# Quasi-steady error in linear-parabolic oxidation at finite reaction rate

## The claim and the model

**Student:** The Deal-Grove rate comes from a straight-line oxidant profile in the oxide. But the oxide thickens while the oxidant crosses it, so the profile can't be steady. How wrong is the rate?

**Lecturer:** To first order in the ratio of dissolved to bound oxidant, the error has a closed form. Let $x(t)$ be the oxide thickness, $C^*$ the oxidant concentration just inside the gas-side surface, $D$ the diffusivity and $k$ the interface rate constant. Let $N_1$ be the number of oxidant molecules bound per unit volume of oxide formed; dissolved molecules are counted separately. With

$$\varepsilon=\frac{C^*}{N_1},\qquad u=\frac{kx}{D},$$

the growth rate after initial transients is

$$\frac{dx}{dt}=\frac{kC^*/N_1}{1+u}\left\{1-\frac{\varepsilon}{3}\left[1-\frac{1}{(1+u)^3}\right]+O(\varepsilon^2)\right\}.$$

The factor in front of the braces is the Deal-Grove rate at the same thickness. The order symbol refers to $\varepsilon\to0$ at fixed $u$.

**Student:** At the same thickness, not at the same time?

**Lecturer:** Yes. The accumulated delay in time is a separate quantity, which we'll get from the second derivation.

**Student:** Then state the equations. Silicon expands when it oxidises, so which frame are you in?

**Lecturer:** The frame of the oxide. I take the oxide as rigid, so its expansion shifts the existing film as a whole, and there is no flow relative to this frame. The coordinate $z$ runs from the gas-side surface, $z=0$, to the silicon interface, $z=x(t)$. New oxide is added at $z=x$. The oxidant concentration $C(z,t)$ obeys

$$C_t=D\,C_{zz},\qquad C(0,t)=C^*,$$

where subscripts $t$ and $z$ mean partial derivatives. The condition at $z=0$ expresses fast gas transfer. With $C_i=C(x,t)$, the interface conditions are

$$N_1\frac{dx}{dt}=kC_i,\qquad -D\,C_z(x,t)=kC_i+C_i\frac{dx}{dt}.$$

**Student:** I object to the last term. The reaction consumes $kC_i$. Why should the arriving flux be larger?

**Lecturer:** Count molecules in the layer added during $dt$. Its volume per unit area is $dx$. It binds $N_1\,dx=kC_i\,dt$ molecules, and it also contains $C_i\,dx$ dissolved ones. I assume that the silicon supplies no oxidant, so both amounts must arrive through the oxide. Dropping the term would create dissolved oxidant at the interface.

**Student:** Fine. Can we get rid of the constants?

**Lecturer:** Put $y=kz/D$, $s=k^2t/D$, $c=C/C^*$ and $c_i=c(u,s)$. Then

$$c_s=c_{yy},\qquad c(0,s)=1,$$

$$\frac{du}{ds}=\varepsilon c_i,\qquad -c_y(u,s)=c_i\left(1+\frac{du}{ds}\right).$$

The first interface condition follows from $du/ds=(D/k^2)(k/D)\,dx/dt=C_i/N_1$. The whole task is to find $c_i$ as a function of $u$.

## What "after initial transients" means

**Student:** Why should $c_i$ be a function of $u$ at all? Two films of equal thickness can have different histories.

**Lecturer:** They can, until the difference decays. To leading order, freeze $u$ and let $v(y,s)$ be the deviation from the steady profile. It obeys

$$v_s=v_{yy},\qquad v(0,s)=0,\qquad -v_y(u,s)=v(u,s).$$

This operator is symmetric, and

$$-\int_0^u v\,v_{yy}\,dy=\int_0^u v_y^2\,dy+v(u)^2>0$$

for every nonzero deviation, so every mode decays. The modes are $\sin(qy)\,e^{-q^2s}$ with

$$q\cos(qu)+\sin(qu)=0.$$

Since $\tan(qu)=-q$ is negative, the smallest positive root has $\pi/2<qu<\pi$. The slowest decay time in $s$ is therefore less than $4u^2/\pi^2$.

**Student:** Short compared with what?

**Lecturer:** With the time in which growth at the present rate would add a thickness equal to the present one. At leading order $du/ds=\varepsilon/(1+u)$, so that time is $u(1+u)/\varepsilon$. The ratio of the two times is less than

$$\frac{4u^2}{\pi^2}\,\frac{\varepsilon}{u(1+u)}=\frac{4\varepsilon}{\pi^2}\,\frac{u}{1+u}<\frac{4\varepsilon}{\pi^2}.$$

For small $\varepsilon$ the memory of the initial profile fades before the thickness changes appreciably. What remains is a slow state in which $c$ depends on time through $u$. I assume that this state has an expansion in powers of $\varepsilon$ with smooth coefficients.

## First derivation: correct the profile

**Student:** So the first route is perturbation theory?

**Lecturer:** Yes. In the slow state write $c=c(y,u)$. The chain rule turns the time derivative into

$$c_s=\frac{du}{ds}\,c_u=\varepsilon c_i\,c_u,$$

where $c_u$ is taken at fixed $y$. The problem becomes

$$\varepsilon c_i\,c_u=c_{yy},\qquad c(0,u)=1,\qquad -c_y(u,u)=c_i+\varepsilon c_i^2.$$

Insert $c=c_0+\varepsilon c_1+O(\varepsilon^2)$. At order zero, $c_{0,yy}=0$, so $c_0=1-ay$. The interface condition gives $a=1-au$, hence

$$c_0(y,u)=1-\frac{y}{1+u},\qquad c_0(u,u)=\frac{1}{1+u}.$$

This is the Deal-Grove profile.

**Student:** And at the next order you differentiate the straight line with respect to thickness?

**Lecturer:** Exactly that. At fixed $y$,

$$\frac{\partial c_0}{\partial u}=\frac{y}{(1+u)^2},$$

so

$$c_{1,yy}=\frac{1}{1+u}\,\frac{y}{(1+u)^2}=\frac{y}{(1+u)^3}.$$

The surface concentration is already correct at order zero, so $c_1(0,u)=0$. Two integrations give

$$c_1=Ay+\frac{y^3}{6(1+u)^3}.$$

The interface condition at order $\varepsilon$ is

$$-c_{1,y}(u,u)=c_1(u,u)+\frac{1}{(1+u)^2}.$$

Substitution yields

$$-A-\frac{u^2}{2(1+u)^3}=Au+\frac{u^3}{6(1+u)^3}+\frac{1}{(1+u)^2}.$$

Collecting the terms in $A$,

$$A=-\frac{1+u+u^2/2+u^3/6}{(1+u)^4}.$$

**Student:** That isn't the cube in your claim.

**Lecturer:** It becomes one at the interface. Evaluate $c_1$ at $y=u$ over the common denominator:

$$c_1(u,u)=\frac{-u-u^2-\frac{u^3}{2}-\frac{u^4}{6}+\frac{u^3}{6}+\frac{u^4}{6}}{(1+u)^4}=-\frac{u+u^2+u^3/3}{(1+u)^4}.$$

The quartic terms cancel. Since $3u+3u^2+u^3=(1+u)^3-1$,

$$\frac{c_1(u,u)}{c_0(u,u)}=-\frac{3u+3u^2+u^3}{3(1+u)^3}=-\frac13\left[1-\frac{1}{(1+u)^3}\right].$$

The rate is $dx/dt=(kC^*/N_1)\,c_i$, so its relative correction is $\varepsilon$ times this ratio. That is the claimed result.

## Second derivation: weigh the diffusion equation

**Student:** One slip in $A$ would have spoiled everything. Is there a way without solving for the profile?

**Lecturer:** Yes. Multiply the diffusion equation by a weight and integrate over the oxide. Choose the weight $y$ and define

$$M(s)=\int_0^{u(s)}y\,c(y,s)\,dy.$$

The upper limit moves, so differentiation gives a boundary term:

$$\frac{dM}{ds}=u\,c_i\frac{du}{ds}+\int_0^u y\,c_{yy}\,dy.$$

Integrating by parts,

$$\int_0^u y\,c_{yy}\,dy=u\,c_y(u,s)-c_i+1.$$

Now use the interface flux:

$$\frac{dM}{ds}=u\,c_i\frac{du}{ds}-u\,c_i\left(1+\frac{du}{ds}\right)-c_i+1=1-(1+u)c_i.$$

Therefore

$$(1+u)c_i=1-\frac{dM}{ds}.$$

**Student:** Where did you use slow growth?

**Lecturer:** Nowhere yet. This identity follows from the model for any $\varepsilon$ and any smooth history. The Deal-Grove rate corresponds to dropping $dM/ds$.

**Student:** But to find $M$ you need the profile, so you'll borrow the straight line from the first route.

**Lecturer:** I won't. Use a second weight whose second derivative is the first weight. Take $y^3/6$ and define

$$J(s)=\int_0^u\frac{y^3}{6}\,c\,dy.$$

Both the weight and its first derivative vanish at $y=0$. The same steps give

$$\frac{dJ}{ds}=\frac{u^3}{6}c_i\frac{du}{ds}+\frac{u^3}{6}c_y(u,s)-\frac{u^2}{2}c_i+M.$$

The flux condition removes $du/ds$ again, which leaves

$$M=\left(\frac{u^2}{2}+\frac{u^3}{6}\right)c_i+\frac{dJ}{ds}.$$

Substitute this into the first identity:

$$(1+u)c_i=1-\frac{d}{ds}\left[\left(\frac{u^2}{2}+\frac{u^3}{6}\right)c_i\right]-\frac{d^2J}{ds^2}.$$

**Student:** You've swapped one unknown integral for another.

**Lecturer:** For one that is differentiated twice. In the slow state each quantity depends on $s$ through $u$, and

$$\frac{d}{ds}=\varepsilon c_i\frac{d}{du}.$$

Each time derivative brings a factor $\varepsilon$, so $d^2J/ds^2=O(\varepsilon^2)$ at fixed $u$. The bracketed term has one time derivative, so inside it I need $c_i$ to order zero. The identity itself supplies that: with all time derivatives dropped, $c_i=1/(1+u)$. Hence

$$M=M_0(u)+O(\varepsilon),\qquad M_0(u)=\frac{3u^2+u^3}{6(1+u)},$$

and

$$(1+u)c_i=1-\frac{\varepsilon}{1+u}\frac{dM_0}{du}+O(\varepsilon^2).$$

**Student:** Let me do the derivative. The quotient rule gives

$$\frac{dM_0}{du}=\frac{(6u+3u^2)(1+u)-(3u^2+u^3)}{6(1+u)^2}=\frac{3u+3u^2+u^3}{3(1+u)^2}.$$

**Lecturer:** Divide by $1+u$ and recognise the cube:

$$(1+u)c_i=1-\frac{\varepsilon}{3}\left[1-\frac{1}{(1+u)^3}\right]+O(\varepsilon^2).$$

The left side is the ratio of the actual rate to the Deal-Grove rate. The sign is visible too: $M_0$ increases with $u$, so the correction lowers the rate.

## Two limits and a missing term

**Student:** Give me a check that doesn't use an expansion of the profile.

**Lecturer:** Let the reaction be fast, $k\to\infty$ at fixed $x$, so $u\to\infty$. Then $C_i\to0$, the dissolved amount in new oxide vanishes, and the arriving flux equals $N_1\,dx/dt$. For growth from zero thickness there is a similarity solution with $x=2\lambda\sqrt{Dt}$:

$$\frac{C}{C^*}=1-\frac{\operatorname{erf}\!\left(z/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda},\qquad \sqrt{\pi}\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon.$$

The second equation is the flux balance at $z=x$. For small $\lambda$ its left side is $2\lambda^2+\tfrac43\lambda^4+O(\lambda^6)$, so

$$2\lambda^2=\varepsilon-\frac{\varepsilon^2}{3}+O(\varepsilon^3).$$

Here $x\,dx/dt=2\lambda^2D$, while Deal-Grove gives $x\,dx/dt=\varepsilon D$. The ratio is $1-\varepsilon/3+O(\varepsilon^2)$, in agreement with the large-$u$ limit of our formula.

**Student:** And for a thin oxide?

**Lecturer:** As $u\to0$, the relative reduction tends to $\varepsilon u$. You can see why from the interface flux. Filling new oxide needs an extra flux $\varepsilon c_i^2$, which is $\varepsilon$ at leading order because $c_i\to1$. Driving it across the thickness $u$ lowers $c_i$ by $\varepsilon u$.

**Student:** So the term I objected to controls the thin limit. What if I had dropped it?

**Lecturer:** With $-c_y(u,s)=c_i$, the first weighted identity acquires an extra term:

$$(1+u)c_i=1-\frac{dM}{ds}+u\,c_i\frac{du}{ds}.$$

The order-zero profile is unchanged, so $M_0$ is unchanged as well. The relative reduction would be

$$\varepsilon\left[\frac{3u+3u^2+u^3}{3(1+u)^3}-\frac{u}{(1+u)^2}\right]=\frac{\varepsilon}{3}\left(\frac{u}{1+u}\right)^3.$$

It has the same large-$u$ limit, but it starts as $\varepsilon u^3/3$ instead of $\varepsilon u$.

Dropping the flux that fills new oxide with dissolved oxidant changes the first-order reduction as plotted here against $u$, with and without that term; dividing by $\varepsilon$ makes the curves independent of its value. Both approach $1/3$ for thick films, but the curve without the term rises much later. At $u=1$ it has reached only 0.0417, against 0.292 with the term.

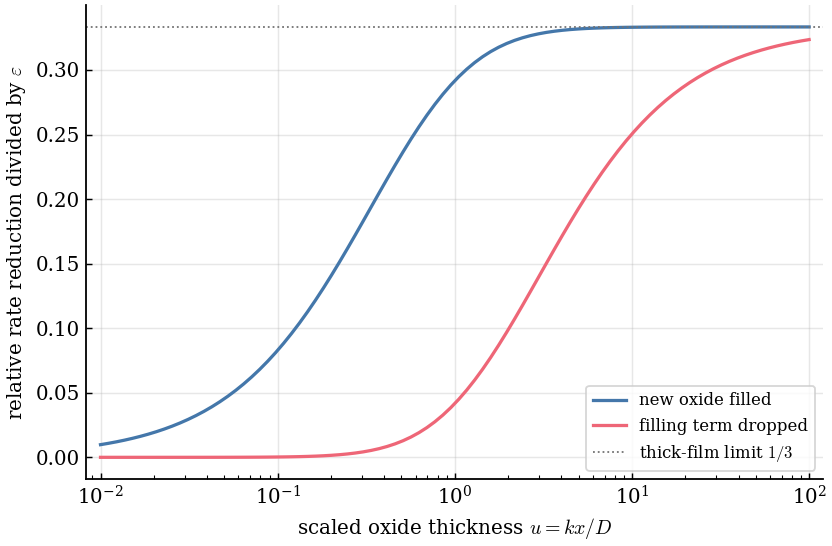

## A thick steam oxide under pressure

**Student:** Now put in numbers. Take an oxide of 1000 nm grown in steam at 900 °C and 20 atm.

**Lecturer:** I'll use a model film with assumed parameters at that temperature, so the results belong to the model. The oxidant is water. Assume that its dissolved concentration is proportional to pressure, with coefficient 3 × 10¹⁹ cm⁻³ atm⁻¹. Assume also $N_1$ = 4.5 × 10²² cm⁻³, $D$ = 3 × 10⁻¹⁰ cm² s⁻¹ and $k$ = 1.2 × 10⁻⁵ cm s⁻¹, all three independent of pressure. Then:

| Quantity | Value |
|---|---|
| $C^*$ | 6.00 × 10²⁰ cm⁻³ |
| $\varepsilon$ | 0.0133 |
| $u$ | 4 |
| Deal-Grove rate | 0.3200 nm/s |
| Rate with first-order correction | 0.3186 nm/s |
| Relative reduction | 0.441 % |

Without the dissolved oxidant in new oxide, the computed reduction would have been 0.228 %.

**Student:** Has the transient died out by then?

**Lecturer:** At this thickness the slowest mode decays in 5.05 s. Growth at the present Deal-Grove rate would take 3125 s to add an equal thickness. The first time is less than a hundredth of the second.

**Student:** And the delay you promised?

**Lecturer:** Multiply the first weighted identity by $\varepsilon$ and use $\varepsilon c_i=du/ds$:

$$\frac{d}{ds}\left(u+\frac{u^2}{2}+\varepsilon M\right)=\varepsilon.$$

For growth from bare silicon, $u$ and $M$ vanish at $s=0$. Integration gives

$$s=\frac{1}{\varepsilon}\left(u+\frac{u^2}{2}\right)+M.$$

The first term is the Deal-Grove time. In the slow state $M=M_0+O(\varepsilon)$, so the delay in real time is

$$\Delta t=\frac{D}{k^2}\,\frac{3u^2+u^3}{6(1+u)}+O(\varepsilon).$$

For our film the Deal-Grove time is 1875 s and the leading delay is 7.78 s.

**Student:** If I lower the pressure, does the delay grow with the oxidation time?

**Lecturer:** Not at leading order. With $D$ and $k$ fixed, $\Delta t$ at a given thickness doesn't contain $C^*$. The Deal-Grove time varies as the inverse of pressure. The relative delay and the relative rate reduction are therefore both proportional to pressure at leading order.

## What each route assumes

**Student:** Both routes start from the same diffusion equation. In what sense are they independent?

**Lecturer:** They share the physical model, and they would share its errors. The calculations that follow are different. Here are the common premises:

- The film is planar and rigid, with constant $D$, $k$ and $N_1$.
- Gas transfer is fast, so the surface concentration stays at $C^*$.
- One oxidant species diffuses, reacts at the interface at the rate $kC_i$, and has no reaction inside the oxide.
- New oxide contains dissolved oxidant at concentration $C_i$, and the silicon supplies none.
- The initial transient has decayed, $\varepsilon$ is small and $u$ is held fixed in the expansion.

**Student:** And the premises that differ?

**Lecturer:** The first route assumes that the whole profile $c(y,u)$ can be expanded in $\varepsilon$, and that the expansion may be differentiated in $y$ and $u$. It solves a boundary-value problem at each order and returns the corrected concentration at every depth.

The second route needs less detail. Its two weighted identities hold before any expansion, given a smooth solution. It then assumes that $c_i$ and the single integral $J$ vary slowly, so that one time derivative costs one power of $\varepsilon$ and two cost two. It never solves for the profile, and it returns the interface concentration and the delay.

**Student:** So a slip in the cubic profile would not reach the second route, and a slip in the weights would not reach the first.

**Lecturer:** Right. Both give the same reduction at a given thickness,

$$\frac{\varepsilon}{3}\left[1-\frac{1}{(1+u)^3}\right],$$

which rises from zero for a thin film to $\varepsilon/3$ for a thick one.